## Why does the trapping formula for a stepped front contain both sin θ and cos θ?

I am modelling the resolidification of a laser-melted, Sn-implanted Si layer whose solid–liquid front is tilted by 15° from (111). For the partition coefficient of a front made of steps and terraces I have the expression

$$k=k_e+(1-k_e)\,\frac{b}{1+b}\,\exp\!\left(-\frac{V_T\cos\theta}{V}\right),\qquad b=\frac{V}{V_L\sin\theta}.$$

Here $V$ is the speed of the front, $\theta$ its tilt from the terraces, $k_e$ the equilibrium partition coefficient, and $V_L$ and $V_T$ are the diffusive speeds of the steps (ledges) and terraces.

Which assumptions lead to this? Why do the steps give a rational function and the terraces an exponential? And why does the exponent compare $V_T$ with $V/\cos\theta$, when projecting the velocity on the terrace normal gives $V\cos\theta$? A worked number would help.

---

## Answer

Follow one lattice site. It becomes solid when a step sweeps over it, and it then lies in a terrace, in contact with the liquid, until the next step covers it. Solute can return to the liquid at both stages, and each stage contributes one factor to $k-k_e$.

### Premises

Compositions $c$ are atomic fractions of solute. The partition coefficient is $k=c_s/c_\ell$, where $c_s$ belongs to the buried solid and $c_\ell$ to the liquid touching the interface. Its equilibrium value obeys $0<k_e<1$.

1. **Geometry.** The front is a staircase of flat terraces and straight, equally spaced steps one atomic layer high, with height $h$ and risers perpendicular to the terraces. The crystal grows by the sideways motion of these steps, all at one constant speed $u$. The tilt lies in $0<\theta<\pi/2$.
2. **Solution.** The solute is dilute, and solid and liquid have the same number density $n$ of atoms.
3. **Liquid.** The composition $c_\ell$ is constant in time and is the same at steps and terraces.
4. **Capture.** A moving step converts liquid into solid without selecting between solute and host. Segregation comes from a separate exchange of atoms between exposed solid sites and the liquid.
5. **Exchange.** This exchange is first order in the solute fractions. Its rate constants may differ between steps and terraces, but they do not depend on $V$ or $\theta$.
6. **Continuous trapping at a sharp step.** The step region stores no solute and has no width on the scale of a terrace. Its exchange with the liquid is steady and is governed by the composition $c_1$ of the solid that it leaves behind.
7. **Burial.** The top layer of a terrace exchanges atoms with the liquid alone. Once it is covered, its composition is frozen.

### 1. The exchange law and the diffusive speeds

Let a solute atom on an exposed solid site jump into the liquid at rate $\Gamma$, and let such a site receive solute from the liquid at rate $\Gamma' c_\ell$. By premises 2 and 5, exchange changes the composition of the exposed sites at the rate $-\Gamma c+\Gamma' c_\ell$. This must vanish at equilibrium, where $c=k_ec_\ell$, so $\Gamma'=k_e\Gamma$ and

$$\left(\frac{dc}{dt}\right)_{\text{exchange}}=-\Gamma\,(c-k_ec_\ell).\tag{1}$$

An exposed layer of depth $d$ holds $nd$ sites per unit area. The net solute flux from it into the liquid is therefore

$$J=n\,(\Gamma d)\,(c-k_ec_\ell).\tag{2}$$

The product $\Gamma d$ is a speed, and it defines the diffusive speed of that face. For a riser I call it $V_L$, and the sharp step of premise 6 is taken at fixed $V_L$. For a terrace the exposed depth is $h$, so

$$V_T=\Gamma_T h.\tag{3}$$

### 2. Step speed and exposure time

Take $z$ along the terrace normal, pointing into the liquid, and $x$ along the motion of the steps. The staircase drops by $h$ over each terrace width $w$, so

$$w=\frac{h}{\tan\theta}.$$

The whole pattern moves along $x$ at speed $u$. Its mean plane is thus $z=(ut-x)\tan\theta$, or

$$x\sin\theta+z\cos\theta=ut\sin\theta.$$

The left side is the distance along the unit normal $(\sin\theta,\cos\theta)$ of the mean front. Its rate of increase is by definition $V$. Hence $V=u\sin\theta$, and

$$u=\frac{V}{\sin\theta}.\tag{4}$$

A site created by one step is covered when the next step arrives, after the time

$$\tau=\frac{w}{u}=\frac{h\cos\theta}{V}.\tag{5}$$

This answers your question about the cosine. The projection $V\cos\theta$ is the $z$ velocity of a point that travels along the front normal, and that point also moves sideways. A lattice site stays at fixed $x$, and at fixed $x$ the mean front rises at $h/\tau=V/\cos\theta$.

### 3. Trapping at the step

Work in the frame of a step, and balance the solute per unit area of its riser. By premise 4, capture brings in the flux $nuc_\ell$. By equation (2), exchange returns $nV_L(c_1-k_ec_\ell)$ to the liquid. The new solid carries away $nuc_1$. Since the step stores nothing,

$$u\,c_\ell-V_L\,(c_1-k_ec_\ell)=u\,c_1.$$

Divide by $V_Lc_\ell$ and define

$$k_L=\frac{c_1}{c_\ell},\qquad b=\frac{u}{V_L}=\frac{V}{V_L\sin\theta},$$

where the last form uses equation (4). The balance becomes $b-(k_L-k_e)=b\,k_L$, with the solution

$$k_L=\frac{k_e+b}{1+b}.$$

Subtracting $k_e$ gives the excess over equilibrium that the step leaves in the new layer:

$$k_L-k_e=(1-k_e)\,\frac{b}{1+b}.\tag{6}$$

The step factor is rational because it solves a steady balance that is linear in $c_1$, with capture and escape acting at the same time.

### 4. Escape through the terrace

Behind the step, capture has ended and exchange continues. Count the time $t$ from the passage of the step. Equations (1) and (3) give

$$\frac{dc}{dt}=-\frac{V_T}{h}\,(c-k_ec_\ell),\qquad c(0)=c_1.$$

Because $c_\ell$ is constant, the excess $c-k_ec_\ell$ decays at a rate proportional to itself:

$$c(t)-k_ec_\ell=(c_1-k_ec_\ell)\,e^{-V_Tt/h}.\tag{7}$$

By premise 7 the decay stops at $t=\tau$, so $c_s=c(\tau)$. With equation (5), the exponent at that moment has the magnitude

$$g=\frac{V_T\tau}{h}=\frac{V_T\cos\theta}{V},$$

from which the step height has cancelled. Dividing equation (7) by $c_\ell$ gives

$$k-k_e=(k_L-k_e)\,e^{-g}.\tag{8}$$

The terrace factor is exponential because it describes first-order relaxation over a time that is the same for every site.

### 5. The result

Insert equation (6) into equation (8). Under premises 1 to 7,

$$\boxed{\,k=k_e+(1-k_e)\,\frac{b}{1+b}\,\exp\!\left(-\frac{V_T\cos\theta}{V}\right),\qquad b=\frac{V}{V_L\sin\theta}\,}\tag{9}$$

This is your expression. Both $b/(1+b)$ and $e^{-g}$ lie between 0 and 1, so $k_e<k<k_L<1$.

To check that solute is conserved, add up what one period of the staircase returns to the liquid per unit time and unit length of step. The riser returns $nhu\,c_\ell(1-k_L)$, by the balance in section 3. A terrace site at distance $s$ behind the step has the age $s/u$, so equations (2) and (7) give for the terrace

$$\int_0^w nV_Tc_\ell\,(k_L-k_e)\,e^{-V_Ts/(hu)}\,ds=nhu\,c_\ell\,(k_L-k_e)(1-e^{-g})=nhu\,c_\ell\,(k_L-k).$$

The sum is $nhu\,c_\ell(1-k)$. One period occupies a length $h/\sin\theta$ of the mean front, so the rejected flux per unit area is $nV(c_\ell-c_s)$, as conservation at a front moving at speed $V$ requires. The terraces supply the share

$$f_T=\frac{k_L-k}{1-k}.\tag{10}$$

### 6. Dependence on speed, tilt and step spacing

Write the trapped fraction of the possible excess as

$$K=\frac{k-k_e}{1-k_e}=\frac{V}{V+V_L\sin\theta}\,\exp\!\left(-\frac{V_T\cos\theta}{V}\right).$$

**Speed.** At fixed tilt,

$$\frac{\partial\ln K}{\partial V}=\frac{V_L\sin\theta}{V\,(V+V_L\sin\theta)}+\frac{V_T\cos\theta}{V^2}>0.$$

Thus $k$ rises monotonically, from $k_e$ as $V\to0$ to 1 as $V\to\infty$.

**Tilt.** At fixed speed,

$$\frac{\partial\ln K}{\partial\theta}=\frac{V_T\sin\theta}{V}-\frac{V_L\cos\theta}{V+V_L\sin\theta}.$$

The two terms compete. More tilt shortens the exposure time (5), which retains solute, but it also lowers the step speed (4), which releases solute. As $\theta$ goes from 0 to $\pi/2$, the first term rises steadily from 0 to $V_T/V$, while the subtracted term falls steadily from $V_L/V$ to 0. The derivative therefore changes sign once, from negative to positive, and $k$ has a single minimum at the angle $\theta_*$ that solves

$$V_T\sin\theta_*\,(V+V_L\sin\theta_*)=V\,V_L\cos\theta_*.\tag{11}$$

**Spacing.** Replace the equal spacing in premise 1 by exponentially distributed terrace widths with the same mean $w$, and keep everything else. The mean slope, $u$ and $k_L$ are unchanged, but the exposure time of a layer now has the probability density $e^{-t/\tau}/\tau$. All layers have the same thickness and so count equally in the average of equation (7). The factor $e^{-g}$ is replaced by

$$\int_0^\infty e^{-V_Tt/h}\,\frac{e^{-t/\tau}}{\tau}\,dt=\frac{1}{1+g},$$

which gives

$$k_{\text{random}}=k_e+\frac{k_L-k_e}{1+g}.\tag{12}$$

Since $e^g>1+g$ for $g>0$, this staircase traps more solute than the regular one. Equal spacing is thus a premise that your formula depends on.

### 7. Numerical illustration

Take a model of dilute Sn in Si, with the terraces assumed to be (111) planes. Let the front be tilted from them by 15° and advance at 5 m/s. The assumed parameters are $k_e$ = 0.02, $V_L$ = 2 m/s, $V_T$ = 10 m/s and $h$ = 0.3 nm, so the results are those of the model. The step height enters $w$ and $\tau$ but not $k$.

| Quantity | Formula | Value |
|---|---|---|
| Terrace width $w$ | $h/\tan\theta$ | 1.12 nm |
| Step speed $u$ | $V/\sin\theta$ | 19.3 m/s |
| Exposure time $\tau$ | $h\cos\theta/V$ | 58.0 ps |
| Step parameter $b$ | $u/V_L$ | 9.66 |
| Ratio behind the step $k_L$ | $(k_e+b)/(1+b)$ | 0.908 |
| Terrace exponent $g$ | $V_T\cos\theta/V$ | 1.93 |
| Surviving part of the excess | $e^{-g}$ | 0.145 |

Equation (9) then gives **$k$ = 0.149**, which is 7.4 times the equilibrium value. The step leaves 90.8% of the liquid's solute fraction in the new layer, and most of the rejection happens afterwards: by equation (10), the terraces supply 89.2% of the solute returned to the liquid.

Trapping sets in at a much lower speed at the step than in the buried solid: $k_L$ is halfway from $k_e$ to 1 at $V=V_L\sin\theta$ = 0.52 m/s, but the terraces release most of that excess until $V$ approaches $V_T\cos\theta$ = 9.7 m/s. The curves show equations (6), (9) and (12) against the front speed, at the fixed tilt of 15° and with the same $k_e$, $V_L$ and $V_T$. Randomly spaced steps give a coefficient between $k$ and $k_L$ at every speed.

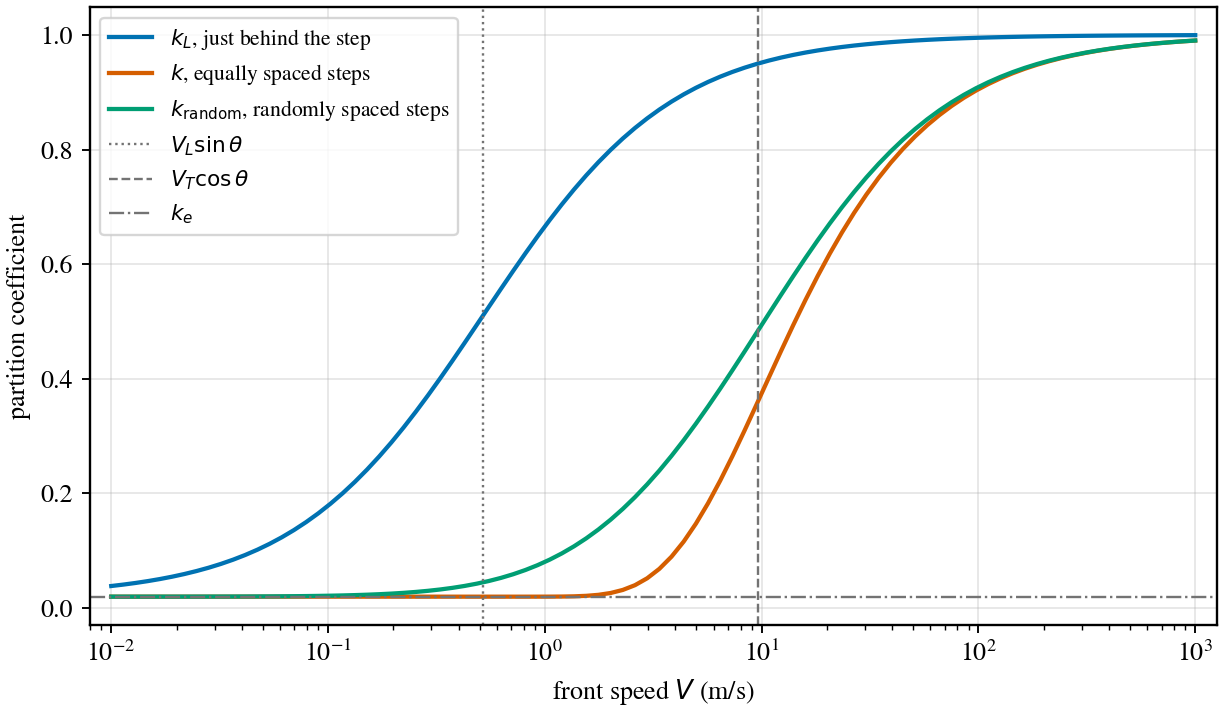

At this speed equation (11) puts the minimum of $k$ at a tilt of 10.6°, so the chosen front lies on the branch where more tilt traps more Sn. With randomly spaced steps at the same tilt and speed, equation (12) raises the partition coefficient from 0.149 to 0.323.